\section*{Heat capacity and ladder size from swap acceptances}

A periodic cell of 864 copper atoms, a model of interconnect metal, is to be sampled at fixed volume from $T_{\min}=300$ K to $T_{\max}=1200$ K. Parallel tempering (PT) runs one replica per temperature and swaps configurations between neighbours. Simulated tempering (ST) moves a single replica along the temperature ladder.

Three PT pilot runs, each with $n=10000$ independent swap attempts, gave the mean acceptances $A$ below. The data are made for this exercise, so the results describe a model and not measured copper.

\begin{center}
\begin{tabular}{cccc}
Pair & $T_1$ (K) & $T_2$ (K) & $A$ \\ \hline
1 & 300 & 312 & 0.310 \\
2 & 600 & 630 & 0.201 \\
3 & 1130 & 1200 & 0.116
\end{tabular}
\end{center}

We infer the heat capacity and the ladder needed for a target acceptance $A_*=0.25$, both with standard errors.

\subsection*{Acceptance for Gaussian energies}

Take classical, independent replicas in canonical equilibrium. Let $E$ be the potential energy; momenta are rescaled at each temperature change, so kinetic energy drops out. With Boltzmann's constant $k$, write $\beta=1/kT$ and $\Delta\beta=\beta_1-\beta_2>0$.

Assume that $E$ at $T_1$ is Gaussian with mean $\mu_1$ and width $\sigma$. Multiplying its density by $e^{\Delta\beta E}$ and completing the square gives a Gaussian of the same width at $T_2$, with
\begin{equation}
\mu_2=\mu_1+\Delta\beta\,\sigma^2,\qquad
\ln\frac{Z_2}{Z_1}=\Delta\beta\,\mu_1+\frac{x^2}{2},\qquad
x\equiv\Delta\beta\,\sigma,
\label{eq:shift}
\end{equation}
where $Z$ is the configurational partition function.

A move is accepted with probability $\min(1,e^X)$. For PT, $X=\Delta\beta(E_1-E_2)$ has mean $-x^2$ and variance $2x^2$. For ST we take the optimal weights $1/Z$, meaning those that make all temperatures equally probable. An upward move then has $X=\Delta\beta(E-\mu_1)-x^2/2$, with mean $-x^2/2$ and variance $x^2$; the downward move has the same mean and variance.

In both methods $X$ is Gaussian with some variance $s^2$ and mean $-s^2/2$. Its density therefore obeys $e^Xp(X)=p(-X)$, and
\begin{equation}
A=\int_{-\infty}^0 e^Xp\,dX+\int_0^\infty p\,dX
=2\int_0^\infty p\,dX=\mathrm{erfc}\frac{s}{2\sqrt2}.
\end{equation}
Inserting the two variances gives
\begin{equation}
A_{\mathrm{PT}}=\mathrm{erfc}\frac{x}{2},\qquad
A_{\mathrm{ST}}=\mathrm{erfc}\frac{x}{2\sqrt2}.
\label{eq:acc}
\end{equation}

Now assume a constant configurational heat capacity $C=ck$, so that $\mu_2-\mu_1=C(T_2-T_1)$. Equation~\eqref{eq:shift} reproduces this gap if each pair is assigned $\sigma^2=kCT_1T_2$. With $r=T_2/T_1$,
\begin{equation}
x=\sqrt c\,\frac{T_2-T_1}{\sqrt{T_1T_2}}=2\sqrt c\,\sinh\frac{\ln r}{2}.
\label{eq:x}
\end{equation}

\subsection*{Inverting the data}

Solve Eq.~\eqref{eq:acc} for $x$, then Eq.~\eqref{eq:x} for $c$. Independent attempts give the binomial error $\delta A=\sqrt{A(1-A)/n}$. Since $dA_{\mathrm{PT}}/dx=-e^{-x^2/4}/\sqrt\pi$ and $c\propto x^2$, first-order propagation yields
\begin{equation}
\epsilon\equiv\frac{\delta c}{c}=\frac{2\sqrt\pi\,e^{x^2/4}}{x}\,\delta A.
\label{eq:err}
\end{equation}
At fixed $n$, numerical minimisation shows that a pilot pair determines $c$ best at $A=0.14$. The three pairs give:

\begin{center}
\begin{tabular}{ccccc}
Pair & $\delta A$ & $x$ & $c$ & $\epsilon$ (\%) \\ \hline
1 & 0.0046 & 1.436 & 1340 & 1.91 \\
2 & 0.0040 & 1.808 & 1373 & 1.78 \\
3 & 0.0032 & 2.223 & 1367 & 1.76
\end{tabular}
\end{center}

For independent runs, least squares on $\ln c$ with weights $w_i=\epsilon_i^{-2}$ gives
\begin{equation}
\ln\hat c=\frac{\sum_i w_i\ln c_i}{\sum_i w_i},\qquad
\hat\epsilon=\Bigl(\sum_i w_i\Bigr)^{-1/2}.
\end{equation}
The result is $\hat c=1361\pm14$, or $1.575\,k$ per atom. The residual $\chi^2=\sum_i w_i\ln^2(c_i/\hat c)=1.0$ on two degrees of freedom is consistent with constant $C$. For a harmonic crystal of $N$ atoms, equipartition gives $c=(3N-3)/2=1294.5$; the inferred value lies 4.8 standard errors above this in $\ln c$.

\subsection*{Sizing the ladder}

By Eq.~\eqref{eq:x}, equal acceptance on all intervals requires equal $r$: the ladder is geometric. Let $x_*$ solve Eq.~\eqref{eq:acc} at $A_*$. The number of intervals is
\begin{equation}
M=\frac{\ln(T_{\max}/T_{\min})}{2u}
\approx\sqrt{\frac Ck}\,\frac{\ln(T_{\max}/T_{\min})}{x_*},\qquad
u=\mathrm{arsinh}\frac{x_*}{2\sqrt c},
\end{equation}
where the second form is the leading order in $x_*/\sqrt c$. ST has $\sqrt2$ times the $x_*$ of PT, so to this order it needs fewer intervals by the factor $\sqrt2$. From $du/d\ln c=-\tfrac12\tanh u$, the error is
\begin{equation}
\frac{\delta M}{M}=\frac{\tanh u}{2u}\,\hat\epsilon\approx\frac{\hat\epsilon}{2}.
\end{equation}
Rounding $M$ up keeps the predicted acceptance above the target:

\begin{center}
\begin{tabular}{cccccc}
Method & $x_*$ & $M$ & Intervals & $r$ & Predicted $A$ \\ \hline
PT & 1.627 & $31.44\pm0.16$ & 32 & 1.0443 & 0.258 \\
ST & 2.301 & $22.23\pm0.12$ & 23 & 1.0621 & 0.266
\end{tabular}
\end{center}

Both rounding margins exceed three standard errors. PT thus needs 33 replicas, and Eq.~\eqref{eq:err}, read backwards, gives their acceptance an error of 0.0025.

Sizing the ladder amounts to finding where the acceptance falls to $A_*=0.25$, as the figure shows by plotting Eq.~\eqref{eq:acc} against $r$, with $x$ from Eq.~\eqref{eq:x} at fixed $c=\hat c=1361$. The three pilot pairs, although taken at different temperatures, lie close to the single PT curve. The ST curve falls more slowly, so its ladder can use $r=1.0621$ against $r=1.0443$ for PT, each just short of the crossing with the target.

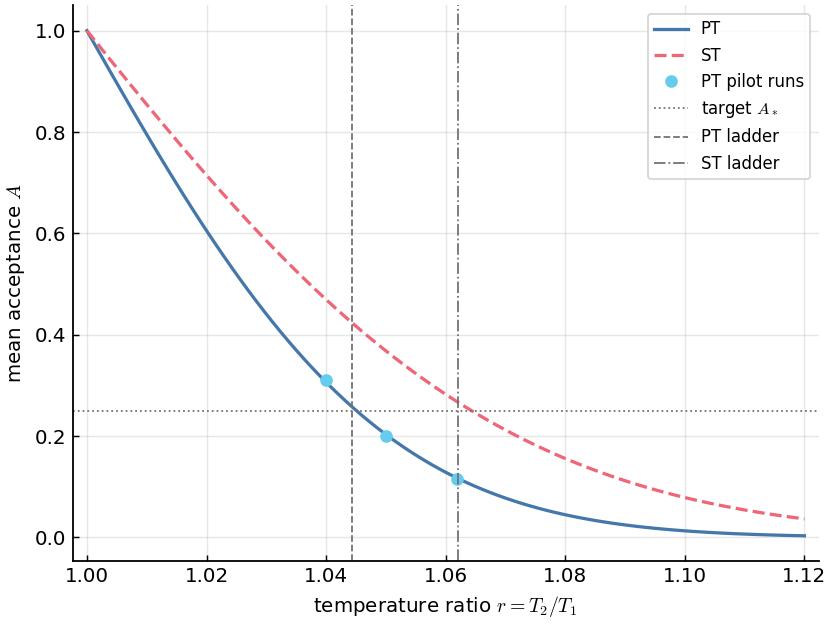

\subsection*{Checking the Gaussian premise}

Constant $C$ means $\langle E\rangle=E_0+ckT$ with constant $E_0$, so $Z\propto\beta^{-c}e^{-\beta E_0}$ and $g=(E-E_0)/kT$ is gamma distributed with shape $c$. By detailed balance, accepted swaps with $X>0$ and $X<0$ are equally frequent, so $A_{\mathrm{PT}}=2P(E_1>E_2)$. The event $E_1>E_2$ means $b<1/(1+r)$ for the beta-distributed variable $b=g_2/(g_1+g_2)$. Hence
\begin{equation}
A_{\mathrm{PT}}=\frac{2\,\Gamma(2c)}{\Gamma(c)^2}\int_0^{1/(1+r)}[b(1-b)]^{c-1}\,db.
\end{equation}
For the PT ladder this gives 0.2585, against the Gaussian 0.2584. The difference is less than a tenth of the error inherited from the pilot data.